\section*{Chlorinating mixed-facet cobalt: the slow sites in the modification step}

Polycrystalline cobalt is exposed to chlorine at constant flux and temperature. Every site is unmodified at $t=0$ and chlorinates irreversibly with a constant probability per unit time $\kappa$, whatever the state of its neighbours. The value of $\kappa\ge 0$ differs from site to site. Angle brackets denote the average over sites, and $k=\langle\kappa\rangle$ is finite and positive. The expected unmodified fraction obeys
\begin{equation}
u(t)=\langle e^{-\kappa t}\rangle\;\ge\;e^{-kt}.
\end{equation}
If $\kappa$ follows a gamma distribution of shape $m>0$ and mean $k$, then
\begin{equation}
u(t)=\left(1+\frac{kt}{m}\right)^{-m}.
\end{equation}

\paragraph{``Fraction''.} The bound concerns an expectation. For $N$ sites with independently drawn rates and independent reaction events, the observed fraction has mean $u$ and variance $u(1-u)/N$. It can fall below $e^{-kt}$ in one sample, and it converges to $u$ as $N\to\infty$.

\paragraph{``Never below''.} The convex function $e^{-x}$ lies above its tangent at $x=kt$:
\begin{equation}
e^{-\kappa t}\ge e^{-kt}\left[1-(\kappa-k)t\right].
\end{equation}
Averaging removes the linear term and leaves the bound. For $t>0$, equality requires $\kappa=k$ at almost every site, because the convexity is strict.

\paragraph{``Gamma''.} The density and its average are
\begin{equation}
p(\kappa)=\frac{(m/k)^m}{\Gamma(m)}\,\kappa^{m-1}e^{-m\kappa/k},\qquad
\int_0^\infty p(\kappa)e^{-\kappa t}\,d\kappa=\frac{(m/k)^m}{(m/k+t)^m}.
\end{equation}
The variance is $k^2/m$, so $1/m$ is the squared relative spread. Among the sites still unmodified at time $t$, the density is proportional to $\kappa^{m-1}e^{-\kappa(m/k+t)}$. This is a gamma density of the same shape, with mean $k/(1+kt/m)$. The fast sites leave first, and the average rate of the survivors falls.

\paragraph{Dimensions.} The quantities $k$, $t$ and $m$ form two dimensionless numbers, $\tau=kt$ and $m$. If every $\kappa$ is proportional to the chlorine flux, doubling the flux halves the time needed for a given $u$. It leaves $m$, and hence the shape of the curve, unchanged.

\paragraph{Small $\tau$, fixed $m$.} Expansion gives
\begin{equation}
u=1-\tau+\frac12\left(1+\frac1m\right)\tau^2+O(\tau^3).
\end{equation}
The initial slope contains the mean alone; the spread enters through the curvature. The quadratic term equals the linear one in size at $\tau=2m/(m+1)$. This crossover tends to $2$ for large $m$ and to $2m$ for small $m$.

\paragraph{Large $\tau$, fixed $m$.} Taking out the factor $\tau/m$ gives
\begin{equation}
u=\left(\frac{m}{\tau}\right)^m\left[1-\frac{m^2}{\tau}+O(\tau^{-2})\right],\qquad
-\frac{d\ln u}{d\ln\tau}=\frac{m\tau}{m+\tau}.
\end{equation}
There are two crossovers. The logarithmic slope reaches half its final value $m$ at $\tau=m$. The amplitude correction becomes small for $\tau\gg m^2$, which for $m>1$ is the later condition. At $\tau=m^2$ the unmodified fraction is $(1+m)^{-m}$, so a narrow spread puts the power law at very low residuals.

\paragraph{Large $m$, fixed $\tau$.} From $\ln u=-m\ln(1+\tau/m)$,
\begin{equation}
\ln u=-\tau+\frac{\tau^2}{2m}+O(m^{-2}),\qquad
u=e^{-\tau}\left[1+\frac{\tau^2}{2m}+O(m^{-2})\right].
\end{equation}
This is the return to Langmuir kinetics. The leading absolute excess, $\tau^2e^{-\tau}/(2m)$, is largest at $\tau=2$, where it equals $2/(e^2m)$. Since $1-u$ is a distribution function in $\tau$ with a continuous limit, P\'olya's theorem makes the absolute convergence uniform on $\tau\ge0$.

The relative convergence is not uniform: at fixed $m$, the ratio $u\,e^{\tau}$ diverges as $\tau\to\infty$. With $\tau=s\sqrt m$ and $s$ fixed, the ratio tends to $e^{s^2/2}$ as $m\to\infty$. The relative crossover therefore lies at $\tau=\sqrt{2m}$, where the limiting ratio is $e$.

\paragraph{Small $m$, fixed $\tau$.} Now
\begin{equation}
u=1-m\ln\left(1+\frac{\tau}{m}\right)+O\!\left(m^2\ln^2 m\right)\longrightarrow 1 .
\end{equation}
A few fast sites carry the mean while most sites hardly react. Hence the mean rate alone gives no upper bound on $u$ below $1$. The fraction reaches $1/e$ at $\tau=m(e^{1/m}-1)$, which grows exponentially in $1/m$.

\paragraph{Time to a chosen residual.} Let $\varepsilon$ be the permitted unmodified fraction, with $0<\varepsilon<1$, and let $L=\ln(1/\varepsilon)$. Inverting $u=\varepsilon$ gives
\begin{equation}
k\,t_\varepsilon=m\left(e^{L/m}-1\right)=
\begin{cases}
L+\dfrac{L^2}{2m}+\cdots, & m\gg L,\\[2ex]
m\,\varepsilon^{-1/m}\left(1-\varepsilon^{1/m}\right), & m\ll L.
\end{cases}
\end{equation}
The second line is an identity whose last bracket tends to $1$. The crossover is at $m=L$. On the Langmuir side, halving $\varepsilon$ adds about $(\ln2)/k$ to the exposure; on the tail side, it multiplies the exposure by about $2^{1/m}$.

\paragraph{``Mixed facets''.} The power law comes from the factor $\kappa^{m-1}$ near $\kappa=0$. A finite set of facet classes with positive rates gives a finite sum of exponentials, and its slowest class ends the decay exponentially. A continuous spread above a floor $\kappa_0$, with $0<\kappa_0<k$, shows both behaviours. Let $\kappa-\kappa_0$ be gamma distributed with shape $m$ and mean $k-\kappa_0$. Then
\begin{equation}
u=e^{-\kappa_0t}\left[1+\frac{(k-\kappa_0)t}{m}\right]^{-m}.
\end{equation}
For $m>1$ the power law occupies the window $m^2/(k-\kappa_0)\ll t\ll1/\kappa_0$, provided these ends are well separated.

\paragraph{Numbers for a cobalt model.} Take an assumed mean rate $k=$ 2 s$^{-1}$ and an assumed shape $m=$ 3, without a floor. The results belong to this model. Its crossovers are:

\begin{center}
\begin{tabular}{lll}
Crossover & $\tau$ & $t$ (s)\\
\hline
short-exposure expansion & $2m/(m+1)$ & 0.750\\
relative departure from Langmuir & $\sqrt{2m}$ & 1.22\\
half of the final slope & $m$ & 1.50\\
power-law amplitude & $m^2$ & 4.50
\end{tabular}
\end{center}

Three exposures compare the closed form with the Jensen bound and with one expansion each, including its leading correction:

\begin{center}
\begin{tabular}{lllll}
$t$ (s) & $u$ & $e^{-kt}$ & Expansion & Value\\
\hline
0.1 & 0.824 & 0.819 & small $\tau$ & 0.827\\
1 & 0.216 & 0.135 & large $m$ & 0.226\\
20 & 3.40 × 10⁻⁴ & 4.25 × 10⁻¹⁸ & large $\tau$ & 3.27 × 10⁻⁴
\end{tabular}
\end{center}

For a permitted residual $\varepsilon=$ 0.01, identical sites need 2.30 s and the gamma-distributed sites need 5.46 s, longer by a factor of 2.37. Here $L=$ 4.61 exceeds $m$, so the target lies on the tail side of the crossover. If the removal step takes every modified site and no other, and all sites carry equal amounts of cobalt, $\varepsilon$ is also the fraction of the full removal that the first cycle misses.

The plot below shows the unmodified fraction against exposure time for identical sites and for gamma-distributed sites of three shapes $m$, all without a floor and with the same mean rate $k=$ 2 s$^{-1}$. On the logarithmic scale identical sites give a straight line, while the gamma curves bend away above it, more strongly the smaller $m$ is. The curve for $m=1$ is still above the permitted residual $\varepsilon=$ 0.01 at the end of the plotted range.

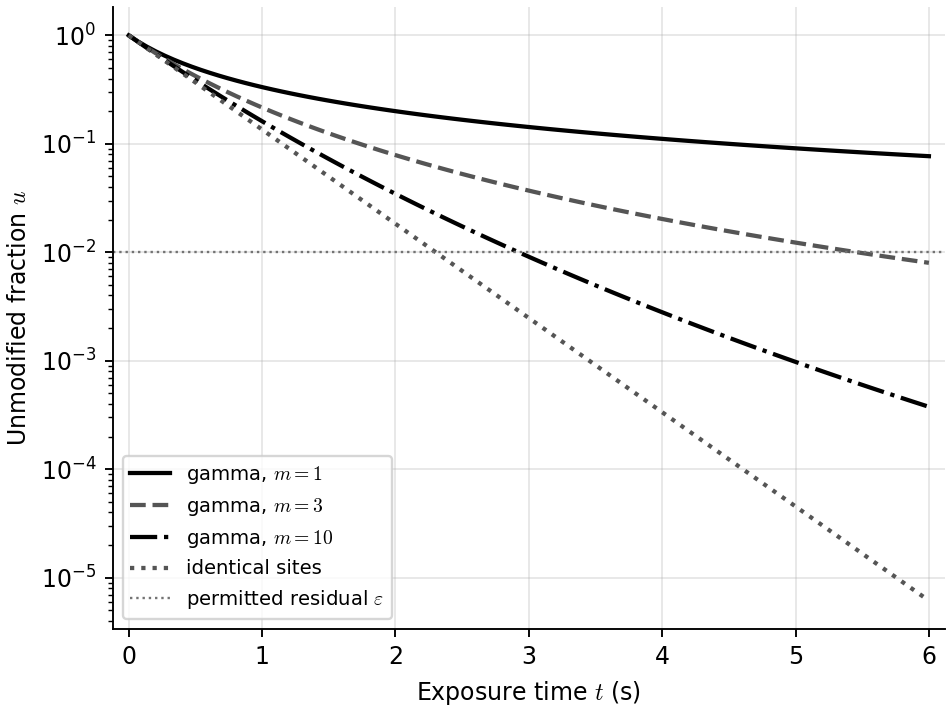

With an assumed floor $\kappa_0=$ 0.01 s$^{-1}$ at the same $k$ and $m$, the ends of the power-law window are 4.52 s and 100 s. Beyond the upper end, the exponential factor of the slowest sites cuts off the tail.